Sidewall scattering for a cylindrical Fermi surface: predicting the response

A c-axis-oriented PtCoO₂ film is 10 nm thick and very wide. How does its resistivity respond if the film is thinned, cut into a line, narrowed, given smoother walls, given a longer mean free path, or turned so that its conducting planes stand upright? At each "Predict", stop and decide the sign of the effect, then its size, before reading on.

1. The model

The film is represented by a model layered metal. All its properties are assumed, and the results belong to the model, not to real PtCoO₂. The premises are these.

(a) Conducting planes a distance d apart lie parallel to the wafer. The electron energy ε depends on the magnitude of the in-plane wave vector and is independent of the component along the c axis. The Fermi surface is one circular cylinder of radius kF and height 2π/d, with two spin states.

(b) The electrons are degenerate and obey the semiclassical Boltzmann equation to first order in a uniform field E, with a single relaxation time τ. With Fermi speed v, the mean free path is λ = vτ.

(c) The faces of the conductor are flat and change neither the band nor τ. A face that is struck reflects a fraction p of the electrons specularly and returns the rest diffusely. The specularity p is the same for all faces and angles, with 0 ≤ p < 1.

The assumed values are d = 0.5 nm, kF = 10 nm⁻¹, λ = 50 nm and p = 0.

The field and current run along x. The sidewalls stand at y = 0 and y = w, and the thickness t is measured along z, normal to the wafer. The electron charge is −q. The velocity is normal to the Fermi surface, so its components are (v cos θ, v sin θ, 0), with θ measured from the x axis.

Write the departure from the equilibrium distribution f₀ as

δf = −qEλ cos θ · g(y, θ) · (−∂f₀/∂ε).

The function g is the fraction of the bulk drift that electrons of direction θ have acquired at position y. Substitution reduces the Boltzmann equation to

λ sin θ ∂g/∂y + g = 1.   (1)

To find the current density, count 2/(2π)³ states per unit volume of real and wave-vector space. The Fermi-surface element has area (2π/d)kF dθ, the energy integral supplies a factor 1/(ħv), and each electron contributes −qv cos θ. The product is

j(y) = [q²kFλE/(2π²ħd)] ∫ cos²θ g(y, θ) dθ,   (2)

with θ running from 0 to 2π. Without walls g = 1 and the integral is π, so the bulk resistivity is

ρ₀ = 2πħd/(q²kFλ).   (3)

The model has ρ₀ = 25.8 Ω nm.

2. First change: halve the thickness

Predict. The very wide film is already thinner than λ. What happens to its resistivity when t falls from 10 nm to 5 nm?

Reasoning. A face scatters the electrons that reach it, and the flux toward the top or bottom face is proportional to the z component of the velocity. That component is zero everywhere on the cylinder. For this reason equation (1) has no derivative with respect to z and takes no boundary condition at those faces. The resistivity should not change, whatever p is.

Calculation. For w → ∞ the solution is g = 1 at either thickness, and ρ = ρ₀. The sheet resistance ρ₀/t doubles, from 2.58 Ω to 5.16 Ω, because the number of planes conducting in parallel falls from 20 to 10.

3. The law for sidewalls

Predict. Electrons do move toward the sidewalls. On which combination of p, λ and w should the relative rise in resistivity depend when w is much larger than λ?

Reasoning. A wall removes the drift of a fraction 1 − p of the electrons that strike it. They regain it over a distance of order λ. The affected share of the width is of order λ/w, so the rise should be a numerical factor times (1 − p)λ/w.

Calculation. Take an electron leaving the wall at y = 0, so that 0 < θ < π. Since δf changes sign under θ → π − θ, it carries no net flux into the wall, and the diffusely returned electrons start with g = 0. The specular ones keep the value with which they arrived. By the mirror symmetry of the line, that value equals g(w, θ). The boundary condition is therefore g(0, θ) = p g(w, θ), and equation (1) has the solution

g = 1 − (1 − p) exp[−y/(λ sin θ)]/[1 − p exp(−u)],   (4)

where u = κ/sin θ and κ = w/λ. The average of g across the width is 1 − φ, with the lost fraction

φ(u) = (1 − p)[1 − exp(−u)]/(u[1 − p exp(−u)]).   (5)

Define the resistivity ρ of the line as E divided by the width-averaged current density. The four quadrants of θ contribute equally to equation (2), which gives

ρ₀/ρ = 1 − (4/π) ∫ cos²θ φ(κ/sin θ) dθ,   (6)

with θ now running from 0 to π/2. Equation (6) holds for any κ under premises (a) to (c). Values called "full" below come from integrating it numerically.

Two signs follow from rewriting equation (5) as

1/φ = pu/(1 − p) + u/[1 − exp(−u)].

The first term does not decrease with u, and it increases with p. The second increases with u because exp(u) > 1 + u. Hence ρ/ρ₀ falls when κ rises, and it falls when p rises.

For the size, note that the weight (4/π)cos²θ integrates to 1 over the quadrant. The mean of sin θ with this weight is

a = (4/π) ∫ cos²θ sin θ dθ = 4/(3π) = 0.424.

In equation (5) the ratio [1 − exp(−u)]/[1 − p exp(−u)] lies between 1 − exp(−κ) and 1, since u ≥ κ. The remaining factor is (1 − p) sin θ/κ. Averaging gives

η[1 − exp(−κ)] ≤ 1 − ρ₀/ρ ≤ η, where η = a(1 − p)/κ.   (7)

For w ≫ λ the two bounds merge, and ρ/ρ₀ approaches 1/(1 − η) = 1 + η + η² + …. To first order,

ρ/ρ₀ = 1 + η = 1 + [4/(3π)](1 − p)λ/w.   (8)

This is the predicted form, with the factor fixed. The thickness appears in neither (6) nor (8). Call ρ/ρ₀ − 1 the relative excess.

4. Second change: cut the film into a line

Predict. The film, at its original thickness, is cut to w = 500 nm with p = 0. The line is 50 times as wide as it is thick. Which pair of faces sets the excess, and how large is it?

Reasoning. The sidewalls set it, since the nearer top and bottom faces are not struck. With κ = 10, equation (8) predicts a rise of 4.24 %. The next term, η², is positive, so the full value should lie a little higher.

Calculation. Equation (6) gives a relative excess of 4.43 % and ρ = 26.96 Ω nm. The full value exceeds the prediction by 0.188 percentage points, of which η² accounts for 0.180. The resistance per unit length, ρ/(wt), is 5.39 Ω/µm.

This conductor is the reference line. Each of the remaining changes starts from it.

5. Third change: halve the width

Predict. The width falls to 250 nm. By what factor does the relative excess change? Does the resistance per unit length rise by a factor of 2, by more, or by less?

Reasoning. Since η is proportional to 1/w, the excess should double, to 8.49 %. The resistance per unit length should more than double, because the cross-section halves while ρ rises. For its size, use ρ₀/ρ = 1 − η to write

ρ/(wt) = ρ₀/[t(w − 2δ)], with δ = 2(1 − p)λ/(3π).

A wide line thus conducts as though a strip of width δ = 10.6 nm had been removed at each wall. The strips keep their width when the line is narrowed, so the predicted factor is (w − 2δ)/(w/2 − 2δ) = 2.093, with w the reference width.

Calculation. The full excess is 9.26 %, which is 2.09 times the reference value. The resistance per unit length becomes 11.3 Ω/µm, a rise by a factor of 2.093.

6. Fourth change: make the walls partly specular

Predict. At the reference width, the specularity is raised from 0 to an assumed 0.5. What happens to the excess? Could the same improvement make up for halving the width?

Reasoning. Half of the wall collisions now preserve the drift, so the factor 1 − p halves and equation (8) predicts 2.12 %. The term η² falls to a quarter, so the full excess should drop to slightly less than half its reference value. Furthermore, p and w enter η through the ratio (1 − p)/w. Halving both the numerator and the denominator should restore the reference resistivity.

Calculation. At the reference width the full excess is 2.17 %, or 0.489 of the reference value. With p = 0.5 and w = 250 nm together it is 4.430 %, against 4.432 % for the reference line. The smoother walls compensate for the narrowing in the resistivity. The resistance per unit length still changes by a factor of 2.00, because the cross-section has halved.

7. Fifth change: double the mean free path

Predict. Bulk scattering is weakened so that λ rises to an assumed 100 nm, with the Fermi surface and the walls unchanged. Give the direction of change of three quantities: the relative excess, the absolute excess ρ − ρ₀, and ρ itself.

Reasoning. The relative excess doubles, since η is proportional to λ. But equation (3) shows that ρ₀ halves, the product ρ₀λ being fixed by d and kF. Multiplying equation (8) by equation (3) gives

ρ − ρ₀ = 8ħd(1 − p)/(3q²kFw).   (9)

The mean free path has cancelled. To first order the absolute excess stays at 1.10 Ω nm. The total resistivity therefore falls, but to somewhat more than half: the predicted factor is (1/2 + η)/(1 + η) = 0.520, with η taken from the reference line.

Calculation. Now κ = 5, as for the line of half the width, and the relative excess is again 9.26 %. The absolute excess moves from 1.14 to 1.20 Ω nm, a shift that comes from the terms beyond first order. The resistivity falls to 14.10 Ω nm, or 0.523 of the reference value. A larger ratio ρ/ρ₀ here belongs to the better conductor.

8. Sixth change: stand the planes upright

Predict. The reference line keeps its shape, but the crystal is turned so that the c axis points across the line, along y. The current still flows within the planes. Which faces scatter now, and can equation (8) give the size of the effect?

Reasoning. The velocities now lie in the x–z plane. The sidewalls are no longer struck, whereas the top and bottom faces are. The derivation of section 3 carries over with t in place of w, so κ falls from 10 to t/λ = 0.20. The resistivity must rise. The premise κ ≫ 1 of equation (8) is not met, but two bounds can be found without integrating.

The left inequality in (7) holds for any κ and gives ρ/ρ₀ ≥ 1.63. For an upper bound, put s = sin θ. At p = 0 the lost fraction is φ = (s/κ)[1 − exp(−κ/s)], whose second derivative with respect to s is −(κ/s³)exp(−κ/s). This is negative, so by Jensen's inequality the weighted mean of φ cannot exceed its value at the mean s = a. Evaluating φ at u = κ/a gives ρ/ρ₀ ≤ 4.94.

Calculation. Equation (6) gives ρ/ρ₀ = 3.38, between the bounds. The resistivity is 87.3 Ω nm, which is 3.24 times that of the reference line, although the dimensions, ρ₀, λ and p are all unchanged.

Standing the planes upright moves the conductor from κ = 10 to κ = 0.20 along a single curve, the relative excess from equation (6), plotted here for p = 0 with the first-order law (8) and the two bounds. Near the reference line all four curves nearly coincide and fall as 1/κ. At small κ the bounds spread apart, and the full excess between them reaches 238 % for upright planes, against 4.43 % for the reference line.

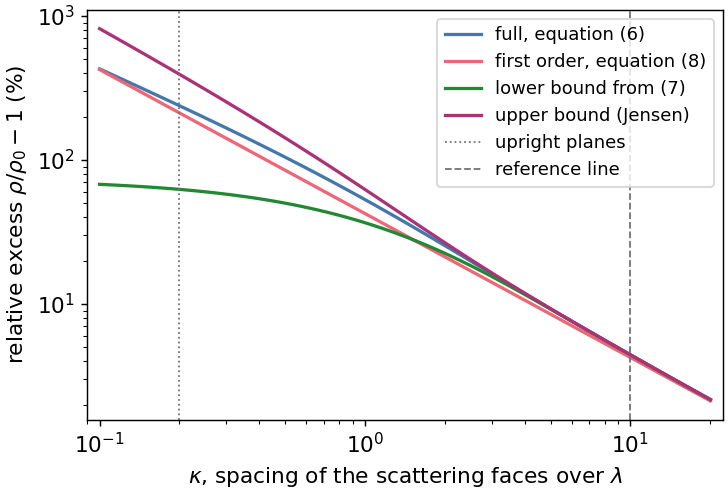

Predict once more. For which cross-sections would upright planes give the lower resistivity?

Reasoning. Flat planes have κ = w/λ and upright planes have κ = t/λ. Since ρ/ρ₀ falls as κ rises, the better orientation is the one in which the electrons travel between the more widely spaced pair of faces. Flat planes are better for w > t, upright planes are better for w < t, and the two tie for a square cross-section.

Calculation. Keep t = 10 nm and narrow the line to w = 5 nm. With flat planes κ = 0.10, and equation (6) gives ρ = 137 Ω nm. With upright planes the width does not enter, and ρ stays at the lower value of 87.3 Ω nm.